# Ballistic lower limit of a regrown contact to the electron gas

A two-dimensional electron gas of finite density has a finite number of conducting modes per unit width. Each mode passes at most one conductance quantum, so the resistance between two contacts has a floor even when the regrown material, the interface and the channel scatter no electrons. For one spin-degenerate subband of sheet density $n_s$ the floor is

$$
(RW)_{\min}=\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}},\qquad (R_cW)_{\min}=\frac{h}{4q^2}\sqrt{\frac{\pi}{2n_s}} .
$$

The first value belongs to the whole two-terminal path, the second to each of two equal contacts. The sections below derive both.

## Premises and conventions

- The elementary charge is $q>0$. Current $I$ is counted positive when electrons flow from contact 1 to contact 2, along $+x$. The bias $V$ is defined by $\mu_1-\mu_2=qV$, where $\mu_1$ and $\mu_2$ are the electrochemical potentials of the contacts, expressed as energies.
- The gas occupies one subband with two spin states per wave vector. Its energy $E(k)$ depends on $k=|\mathbf k|$ alone and increases with $k$. There is no magnetic field and no spin mixing. The density $n_s$ counts both spins.
- The channel is uniform, with width $W$ much larger than the Fermi wavelength. Mode numbers are evaluated to leading order in $W$.
- Each regrown region acts as a reservoir: the electrons it sends out follow a Fermi function with its own electrochemical potential.
- The bias is small (linear response), and the temperature tends to zero. A later section lifts the temperature condition.
- $R=V/I$ is the resistance between the two reservoirs.

The derivation needs no effective mass and no parabolic band.

## Step 1: density fixes the Fermi wave vector

At zero temperature the occupied states fill a disc of radius $k_F$. Each spin has $1/(2\pi)^2$ states per unit area of real space and unit area of wave-vector space. Hence

$$
n_s=2\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{2\pi},
\qquad k_F=\sqrt{2\pi n_s}.
$$

The factor 2 is the spin degeneracy.

## Step 2: width fixes the number of modes

A mode is one allowed value of the transverse wave vector $k_y$. With periodic transverse boundary conditions these values are $k_y=2\pi j/W$ with integer $j$. A mode conducts at the Fermi level if it has a real longitudinal wave vector there, which requires $|k_y|<k_F$. The allowed interval has length $2k_F$ and the spacing is $2\pi/W$, so

$$
M=\frac{2k_F}{2\pi/W}=\frac{k_FW}{\pi}=W\sqrt{\frac{2n_s}{\pi}} .
$$

Hard walls give the same leading term: the spacing is then $\pi/W$, but only positive $k_y$ label distinct standing waves.

Since the Fermi wavelength is $\lambda_F=2\pi/k_F$, the width per mode is $W/M=\lambda_F/2$. Here $M$ counts orbital modes; spin enters as a separate factor 2.

## Step 3: the current of one mode

Take the electrons of one mode that move along $+x$ with occupation $f(E)$. Their velocity is $v_x=\hbar^{-1}\,\partial E/\partial k_x$, and there are $1/(2\pi)$ states per unit length and unit $k_x$ for each spin. They carry

$$
I_+=2q\int_{k_x>0}\frac{dk_x}{2\pi}\,v_x f(E)
=\frac{2q}{h}\int f(E)\,dE .
$$

The velocity has cancelled against the density of states, so the mode's transverse wave vector no longer appears in the integrand. A slow mode and a fast mode carry the same current per energy interval.

If electrons moving right are filled by contact 1, electrons moving left by contact 2, and nothing is reflected, the net current of a mode at zero temperature is

$$
I=\frac{2q}{h}(\mu_1-\mu_2)=\frac{2q^2}{h}V .
$$

One mode then has the conductance $2q^2/h$.

## Step 4: no contact can beat the mode count

The regrown regions may have many more modes than the electron gas. It remains to show that this does not raise the limit.

Let scattering be elastic and coherent. Let $N_1$ modes arrive from reservoir 1, and let the matrices $t$ and $r$ give the transmitted and reflected amplitudes for each spin, normalised to flux. An electron arriving in mode $a$ leaves through mode $b$ of the other side with probability $|t_{ba}|^2$. Summing Step 3 over both indexes, the current sent from reservoir 1 to reservoir 2 is

$$
I_{1\to2}=\frac{2q}{h}\int \mathrm{Tr}(t^\dagger t)\,f_1\,dE .
$$

Let $t'$ describe transmission in the reverse direction. Conservation of flux makes the full scattering matrix $S$ unitary. The reservoir-1 block of $S^\dagger S=1$ gives $\mathrm{Tr}(r^\dagger r)+\mathrm{Tr}(t^\dagger t)=N_1$. The same block of $SS^\dagger=1$ gives $\mathrm{Tr}(rr^\dagger)+\mathrm{Tr}(t't'^\dagger)=N_1$. Therefore the two directions have equal total transmission, and the net current is

$$
I=\frac{2q}{h}\int \mathrm{Tr}(t^\dagger t)\,(f_1-f_2)\,dE .
$$

In linear response at zero temperature this becomes

$$
G=\frac{I}{V}=\frac{2q^2}{h}\,\mathrm{Tr}(t^\dagger t)\Big|_{E_F}.
$$

Two facts bound the trace.

**Each eigenvalue is at most 1.** Unitarity gives $t^\dagger t=1-r^\dagger r$. Both $t^\dagger t$ and $r^\dagger r$ have non-negative eigenvalues, so those of $t^\dagger t$ lie between 0 and 1.

**At most $M$ eigenvalues differ from zero.** Choose a cross-section in a uniform stretch of the channel, far enough from its ends that evanescent waves have decayed. There the waves moving right are described by a vector $c$ of $M$ amplitudes. For incoming amplitudes $a$ from reservoir 1, linearity gives $c=Ca$. With nothing arriving from reservoir 2, the outgoing amplitudes there are $b=t_2c$, where $t_2$ describes the part of the structure beyond the cross-section. Thus $t=t_2C$. This product passes through an $M$-dimensional space, so its rank is at most $M$. The matrix $t^\dagger t$ has the same rank as $t$.

Together these facts give

$$
\mathrm{Tr}(t^\dagger t)\le M,
\qquad G\le\frac{2q^2}{h}M .
$$

The bound can be reached. Suppose the channel does not scatter and neither contact reflects an electron arriving from the channel. Then $C=Pt_1$, where $t_1$ describes entry through contact 1 and the diagonal matrix $P$ contains propagation phases. Absence of reflection on the channel side means $t_1t_1^\dagger=1$ and $t_2^\dagger t_2=1$, each in the $M$-dimensional channel space. With $P^\dagger P=1$,

$$
\mathrm{Tr}(t^\dagger t)=\mathrm{Tr}(t_1^\dagger P^\dagger t_2^\dagger t_2Pt_1)=\mathrm{Tr}(t_1t_1^\dagger)=M .
$$

## Step 5: the two-terminal limit

Inverting the bound and inserting $M$ from Step 2 gives

$$
RW\ge\frac{h}{2q^2}\frac{W}{M}
=\frac{h}{2q^2}\frac{\pi}{k_F}
=\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}} .
$$

For the last equality, $\pi/\sqrt{2\pi n_s}=\sqrt{\pi/(2n_s)}$. The product $RW$ has the dimension of resistance times length. It scales as $n_s^{-1/2}$: four times the density halves the limit.

### A check by angles

The same conductance follows without counting transverse modes. Electrons at the Fermi level move at angles $\theta$ to the $x$ axis, and those moving right have $-\pi/2<\theta<\pi/2$. With speed $v$, $v_x=v\cos\theta$ and $dk=dE/(\hbar v)$,

$$
\frac{G}{W}=2q^2\int_{k_x>0}\frac{d^2k}{(2\pi)^2}\,v_x\,\delta(E-E_F)
=\frac{2q^2k_F}{(2\pi)^2\hbar}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta
=\frac{q^2k_F}{\pi^2\hbar}.
$$

Since $\hbar=h/(2\pi)$, this equals $(2q^2/h)(k_F/\pi)$, as before.

## Step 6: the share of each contact

The two-terminal limit does not by itself say where the voltage drops. To assign a resistance to each contact, use a flux model in which probabilities add and all modes are treated alike. The channel extends from $x=0$ to $x=L$.

Let $\mu_+(x)$ and $\mu_-(x)$ be the levels to which the right-moving and left-moving channel states are filled. Step 3 gives

$$
I=\frac{2q}{h}M\Delta,\qquad \Delta=\mu_+-\mu_- .
$$

Current is conserved, so $\Delta$ does not depend on $x$.

**Channel.** Let $dx/\lambda$ be the probability that an electron is scattered backwards within $dx$. The rates for both directions are equal, since scattering must leave the equilibrium state $\mu_+=\mu_-$ unchanged. The right-moving flux loses a part proportional to $\mu_+$ and gains one proportional to $\mu_-$:

$$
\frac{d\mu_+}{dx}=-\frac{\mu_+-\mu_-}{\lambda}=-\frac{\Delta}{\lambda},
\qquad \frac{d\mu_-}{dx}=-\frac{\Delta}{\lambda}.
$$

The second equation follows from the first because $\Delta$ is constant. Both levels fall by $\Delta L/\lambda$ along the channel.

**Contacts.** Let contact $i$ transmit an electron arriving from the channel with probability $T_i$, where $0<T_i\le1$, and reflect it otherwise. The states leaving contact 1 are filled partly by reflected electrons and partly by the reservoir. The reflected part has weight $1-T_1$. The reservoir part must have weight $T_1$, so that equal levels remain equal in equilibrium. The same holds at contact 2:

$$
\mu_+(0)=T_1\mu_1+(1-T_1)\mu_-(0),
\qquad
\mu_-(L)=T_2\mu_2+(1-T_2)\mu_+(L).
$$

Subtract $\mu_-(0)$ from the first equation, and subtract both sides of the second from $\mu_+(L)$. This gives

$$
\mu_1-\mu_-(0)=\frac{\Delta}{T_1},
\qquad
\mu_+(L)-\mu_2=\frac{\Delta}{T_2}.
$$

**Local potential.** Right-moving and left-moving states contribute equally to the density of states. In linear response, the gas therefore contains as many electrons as an equilibrium gas filled to

$$
\bar\mu=\frac{\mu_++\mu_-}{2}
$$

in the same local potential. Contact resistance is defined here by the drop between a reservoir and $\bar\mu$ at the adjacent channel end. Since $\bar\mu=\mu_-+\Delta/2=\mu_+-\Delta/2$,

$$
\mu_1-\bar\mu(0)=\Delta\left(\frac1{T_1}-\frac12\right),
\qquad
\bar\mu(L)-\mu_2=\Delta\left(\frac1{T_2}-\frac12\right).
$$

Dividing each voltage drop by $I$ yields

$$
R_{c,i}W=\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}}
\left(\frac1{T_i}-\frac12\right).
$$

The bracket decreases as $T_i$ increases and reaches $1/2$ at $T_i=1$. Each contact therefore has at least half of the two-terminal limit:

$$
R_{c,i}W\ge\frac{h}{4q^2}\sqrt{\frac{\pi}{2n_s}} .
$$

Adding the two contact drops and the channel drop gives the total resistance,

$$
RW=\frac{h}{2q^2}\sqrt{\frac{\pi}{2n_s}}
\left(\frac1{T_1}+\frac1{T_2}-1+\frac L\lambda\right).
$$

This is a straight line in $L$. Its intercept at $L=0$ is $(R_{c,1}+R_{c,2})W$, so extrapolating a series of channel lengths gives the contact resistance defined above. The ballistic term remains in that intercept when the channels themselves are much longer than $\lambda$.

## Step 7: the two-terminal bound at nonzero temperature

Keep $n_s$ fixed, retain one subband and elastic coherent scattering, and let the temperature be nonzero. Define the weight $w(E)=-\partial f/\partial E\ge0$. Expanding $f_1-f_2$ to first order in the bias in Step 4, and using the mode count $k(E)W/\pi$ at each energy, gives

$$
\frac GW\le\frac{2q^2}{\pi h}\int_{E_0}^{\infty}k(E)\,w(E)\,dE ,
$$

where $E_0$ is the subband bottom and $k(E_0)=0$. The number of states per area below $E$ is $k^2(E)/(2\pi)$. Integrating the density by parts, with vanishing boundary terms, gives

$$
n_s=\int_{E_0}^{\infty}\frac{d}{dE}\left[\frac{k^2(E)}{2\pi}\right]f(E)\,dE
=\int_{E_0}^{\infty}\frac{k^2(E)}{2\pi}\,w(E)\,dE .
$$

The integral of $w$ is $f(E_0)\le1$. The Cauchy–Schwarz inequality then yields

$$
\left(\int kw\,dE\right)^2
\le\int k^2w\,dE\int w\,dE
\le2\pi n_s .
$$

Hence $G/W\le(2q^2/h)\sqrt{2n_s/\pi}$, which is the zero-temperature bound. At fixed density, heating the gas cannot lower the two-terminal limit.

## Numerical illustration: AlGaN/GaN

Consider an AlGaN/GaN electron gas that satisfies the premises, at low temperature, with $n_s$ = 8 × 10¹² cm⁻² and a contact width of 100 µm.

1. The Fermi wave vector is $k_F$ = 0.709 nm⁻¹, and the width per mode is $\lambda_F/2$ = 4.43 nm.
2. The full width holds $M$ = 2.26 × 10⁴ modes.
3. The resistance of one spin-degenerate mode is $h/(2q^2)$ = 1.29 × 10⁴ Ω. Multiplying by the width per mode gives $(RW)_{\min}$ = 0.0572 Ω mm.
4. Each of two equal contacts takes half: $(R_cW)_{\min}$ = 0.0286 Ω mm. For the stated width this is 0.286 Ω per contact.

Now let a made-up length series give $R_cW$ = 0.1 Ω mm per contact. This is 3.50 times the limit. Solving the contact formula of Step 6 for the transmission probability gives

$$
T_c=\left[\frac{R_cW}{(RW)_{\min}}+\frac12\right]^{-1},
$$

or $T_c$ = 0.445 in the flux model. Raising $T_c$ to 1 would remove 0.0714 Ω mm from each contact; the remaining 0.0286 Ω mm is set by the density of the electron gas.

The plot below shows $R_cW$ in the flux model against $n_s$ for three fixed transmission probabilities, together with the value from the made-up length series. All three lines fall as $n_s^{-1/2}$, and the lowest is the ballistic limit. The point lies slightly above the line for $T_c=1/2$, so better transmission can move it down only as far as the lowest line, while a further reduction requires a higher density.

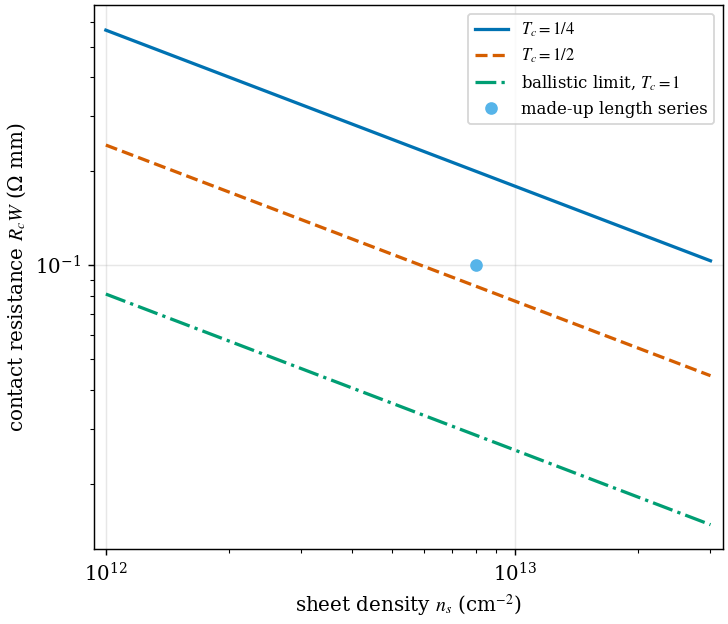

